# Oxidiser depletion beneath a wafer: the Lambert-W profile

## Statement

Slurry flows beneath a wafer through a gap of height $h$ with mean speed $U$. The coordinate $x$ runs along a streamline from the leading edge of the wafer, where the molar concentration of oxidiser is $C_0>0$. The premises are:

1. The wafer is at rest, the state is steady, and $h$ and $U$ are constant.
2. The gap is well mixed across its height, so the surface sees the concentration $C(x)$ of the stream. Oxidiser moves along the gap by convection, with no lengthwise diffusion and no exchange between streamlines.
3. The wafer surface is the sole sink. With positive constants $k_1$ (a velocity) and $k_2$ (a molar flux), it takes up the flux

$$J(C)=\frac{k_1k_2C}{k_2+k_1C}.\tag{1}$$

Then

$$C(x)=a\,W\!\left(\frac{C_0}{a}\exp\left[\frac{C_0}{a}-\frac{x}{\ell}\right]\right),\qquad a=\frac{k_2}{k_1},\qquad \ell=\frac{Uh}{k_1}.\tag{2}$$

Here $W$ is the principal branch of the Lambert function, the increasing inverse of $w\mapsto we^w$ for $w\ge0$.

For $x>0$ the profile lies above both the linear and the exponential depletion law,

$$C_{\rm lin}=C_0-\frac{k_2x}{Uh},\qquad C_{\rm exp}=C_0e^{-x/\ell}.\tag{3}$$

It tends to $\max(C_{\rm lin},0)$ as $k_1\to\infty$ at fixed $k_2$, and to $C_{\rm exp}$ as $k_2\to\infty$ at fixed $k_1$. A surface site with two states is the smallest first-order kinetic scheme that produces (1), and hence (2).

## The two-state site

Let the surface carry $\Gamma$ moles of identical, independent sites per unit area, each either bare or oxidised. A bare site is oxidised at the rate $k_oC$ and consumes one oxidiser molecule. An oxidised site is abraded at the rate $k_m$, which removes one metal atom and leaves a bare site. Both steps are irreversible, and $k_o$ and $k_m$ are uniform over the wafer.

The oxidised fraction $\theta$ obeys

$$\frac{\partial\theta}{\partial t}=k_oC(1-\theta)-k_m\theta .$$

In the steady state the right side vanishes, so

$$\theta=\frac{k_oC}{k_m+k_oC},\qquad J=\Gamma k_oC(1-\theta)=\frac{\Gamma k_ok_mC}{k_m+k_oC}.$$

This is (1) with

$$k_1=\Gamma k_o,\qquad k_2=\Gamma k_m,\qquad a=\frac{k_m}{k_o}.$$

Thus $k_1$ belongs to the chemical step and $k_2$ to the mechanical step. The reduced concentration $u=C/a$ equals $\theta/(1-\theta)$, so the value of $W$ in (2) is the local ratio of oxidised to bare sites.

## Proof of the profile

The stream carries $UhC$ moles per unit time and width. The balance over a length $dx$ gives

$$Uh\,\frac{dC}{dx}=-J(C).\tag{4}$$

Equation (1) can be written $1/J=1/k_2+1/(k_1C)$. Separating the variables in (4) gives the distance at which the concentration has fallen to $C$:

$$x=Uh\int_C^{C_0}\frac{dC'}{J(C')}=\frac{Uh}{k_2}(C_0-C)+\ell\ln\frac{C_0}{C}.\tag{5}$$

With $u_0=C_0/a$ and $\xi=x/\ell$, this reads

$$u+\ln u=u_0+\ln u_0-\xi .$$

Exponentiation gives $ue^u=u_0e^{u_0-\xi}$. The right side is positive, so there is one positive solution, $u=W(u_0e^{u_0-\xi})$, which is (2). The concentration therefore decreases along the stream and stays positive at every finite $x$.

The two terms of (5) are the distances that the linear and the exponential law would each need for the same drop. The concentration is halved at

$$x_{1/2}=\frac{UhC_0}{2k_2}+\ell\ln2 .$$

For $u_0>1$, the surface changes from mostly oxidised to mostly bare where $u=1$, at

$$x_c=\ell\,(u_0-1+\ln u_0).$$

## Proof of the limits

Equation (5) can be rearranged in two ways:

$$C=C_{\rm lin}+a\ln\frac{C_0}{C},\qquad C=C_{\rm exp}\exp\frac{C_0-C}{a}.$$

Since $0<C<C_0$ for $x>0$, the second form gives

$$1<\frac{C}{C_{\rm exp}}<e^{u_0}.\tag{6}$$

As $k_2\to\infty$ at fixed $k_1$, $u_0\to0$ and the ratio tends to 1.

The first form gives $C>C_{\rm lin}$. Wherever $C_{\rm lin}>0$, inserting this inequality in the logarithm gives

$$0<C-C_{\rm lin}<a\ln\frac{C_0}{C_{\rm lin}}.\tag{7}$$

As $k_1\to\infty$ at fixed $k_2$, $a\to0$ and the difference vanishes for $x<x_*=UhC_0/k_2$. Because $C$ is positive and decreasing, it then tends to zero for $x\ge x_*$. At finite $a$, equation (2) gives $C(x_*)=aW(u_0)$ at the point where the linear law reaches zero.

## Removal rate

Let $\Omega$ be the molar volume of the metal. One atom is removed per oxidiser molecule, so the surface recedes at the speed

$$v=\Omega J=\Omega k_2\,\frac{u}{1+u}.$$

By (4), the mean over a streamline of length $L$ is

$$\bar v=\frac{\Omega Uh}{L}\,[C_0-C(L)].$$

Equation (4) in reduced form is $du/d\xi=-u/(1+u)$, from which

$$\frac{d\ln v}{d\xi}=-\frac{1}{(1+u)^2}=-(1-\theta)^2 .$$

At each $\xi$, $u$ increases with $u_0$. The ratio $r=v(L)/v(0)$ therefore increases with the feed concentration, from $e^{-\Lambda}$ as $u_0\to0$ to 1 as $u_0\to\infty$, where $\Lambda=L/\ell$. For a prescribed $r$ between these values, the expression for $v$ and equation (5) fix the feed through

$$u_L=\frac{ru_0}{1+(1-r)u_0},\qquad u_0-u_L+\ln\frac{u_0}{u_L}=\Lambda ,\tag{8}$$

where $u_L=C(L)/a$.

## Peroxide beneath a copper wafer

Take the central streamline of a wafer of diameter $L$ = 300 mm, with one H₂O₂ molecule consumed per Cu atom removed. The following parameters are assumed, and the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Gap height $h$ | 20 µm |
| Mean speed $U$ | 0.5 m/s |
| Site density $\Gamma$ | 2 × 10⁻⁵ mol/m² |
| Oxidation constant $k_o$ | 5 m³/(mol s) |
| Abrasion rate $k_m$ | 100 s⁻¹ |
| Molar volume $\Omega$ | 7 cm³/mol |

They give $k_1$ = 1.00 × 10⁻⁴ m/s, $k_2$ = 0.00200 mol/(m² s), $a$ = 20 mol/m³, $\ell$ = 100 mm and $\Lambda$ = 3. The saturated removal rate is $\Omega k_2$ = 14 nm/s.

The next table compares (2) with (3) at the trailing edge, $x=L$, for four feeds. Concentrations are in mol/m³ and rates in nm/s.

| $C_0$ | $C(L)$ | $\max(C_{\rm lin},0)$ | $C_{\rm exp}$ | $v(0)$ | $\bar v$ | $r$ |
|---|---|---|---|---|---|---|
| 2 | 0.109 | 0 | 0.0996 | 1.27 | 0.441 | 0.0599 |
| 50 | 14.6 | 0 | 2.49 | 10 | 8.26 | 0.591 |
| 100 | 52.8 | 40 | 4.98 | 11.7 | 11.0 | 0.870 |
| 300 | 244 | 240 | 14.9 | 13.1 | 13.0 | 0.986 |

For the weakest feed, $C/C_{\rm exp}$ = 1.099, below the bound 1.105 from (6). For the strongest feed, $C-C_{\rm lin}$ = 4.12 mol/m³, below the bound 4.46 mol/m³ from (7).

The feed of 50 mol/m³ passes from one regime to the other beneath the wafer. Its concentration is halved at 194 mm, and half the sites are bare at $x_c$ = 242 mm. The linear law reaches zero at $x_*$ = 250 mm, where (2) leaves 19.2 mol/m³.

The concentration $C(x)$ for this feed is plotted along the streamline together with the two laws (3), at $a$ = 20 mol/m³ and $\ell$ = 100 mm. The profile lies above both for $x>0$ and crosses $C=a$ at $x_c$, beyond which most sites are bare. Neither law describes the trailing edge, where (2) retains 14.6 mol/m³, while the exponential law gives 2.49 mol/m³ and the linear law has already reached zero.

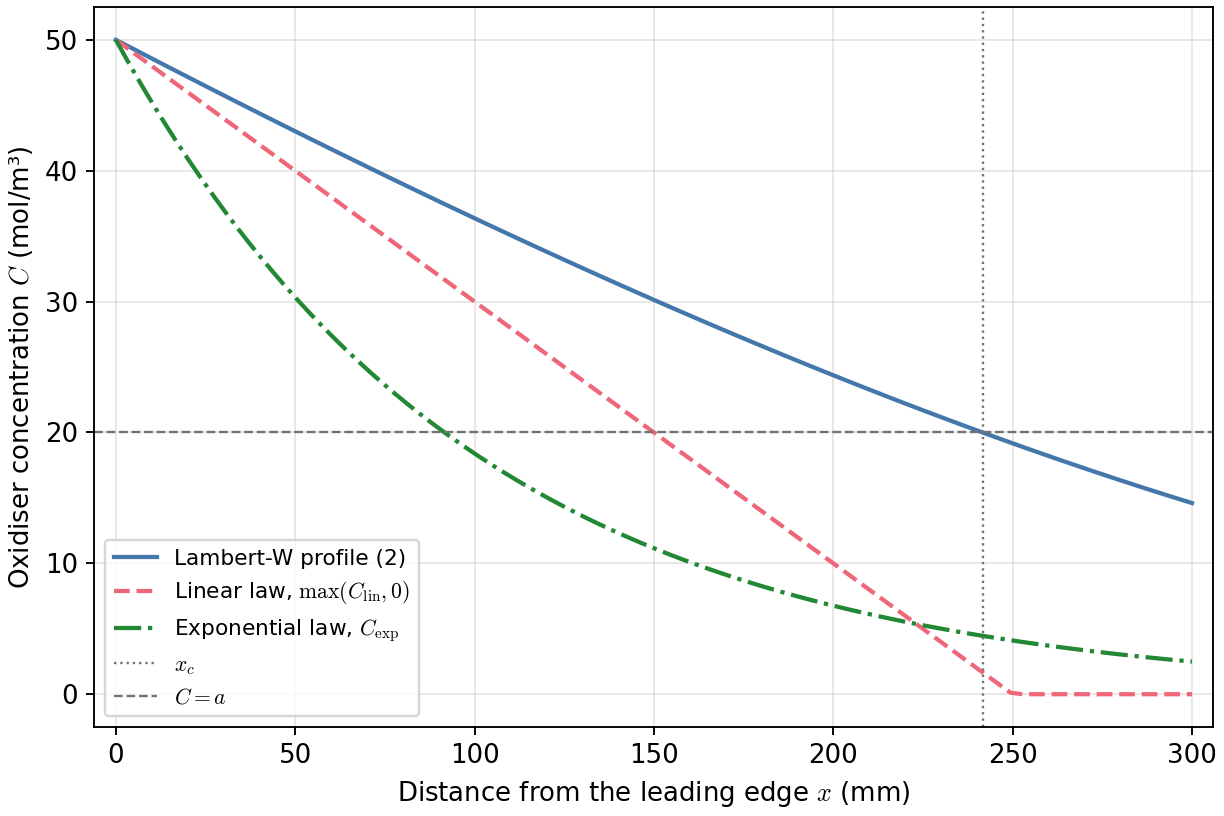

By (8), a trailing-edge rate of at least 0.95 times the leading-edge rate requires a feed of at least 161 mol/m³.

## Comparison with the general statement

Consider an irreversible cycle of $n$ states. The first step consumes one oxidiser molecule at the rate $k_oC$, and the others have constant rates $w_2,\dots,w_n$. One metal atom is removed per cycle.

In the steady state every step carries the same turnover rate $\nu$ per site. The occupation probabilities are then $\nu/(k_oC)$ and $\nu/w_j$. They sum to one, so $J=\Gamma\nu$ satisfies

$$\frac1J=\frac{1}{\Gamma k_oC}+\frac1\Gamma\sum_{j=2}^{n}\frac{1}{w_j}.$$

For $n=1$ the sum is empty, $J=k_1C$, and the depletion is exponential. For every $n\ge2$ the flux is (1), with $1/k_m$ replaced by $\sum_j1/w_j$. Two states are therefore the fewest that give (2) with finite $a$, and each longer cycle has the profile of an equivalent two-state site.

For example, a three-state cycle with assumed rates $w_2$ = 150 s⁻¹ and $w_3$ = 300 s⁻¹ has an effective $k_m$ of 100 s⁻¹. With the other parameters unchanged, it reproduces every entry of the table of results. At known $Uh$, the profile thus determines $k_1$ and $k_2$ through (5), but leaves the number of states $n\ge2$ undetermined.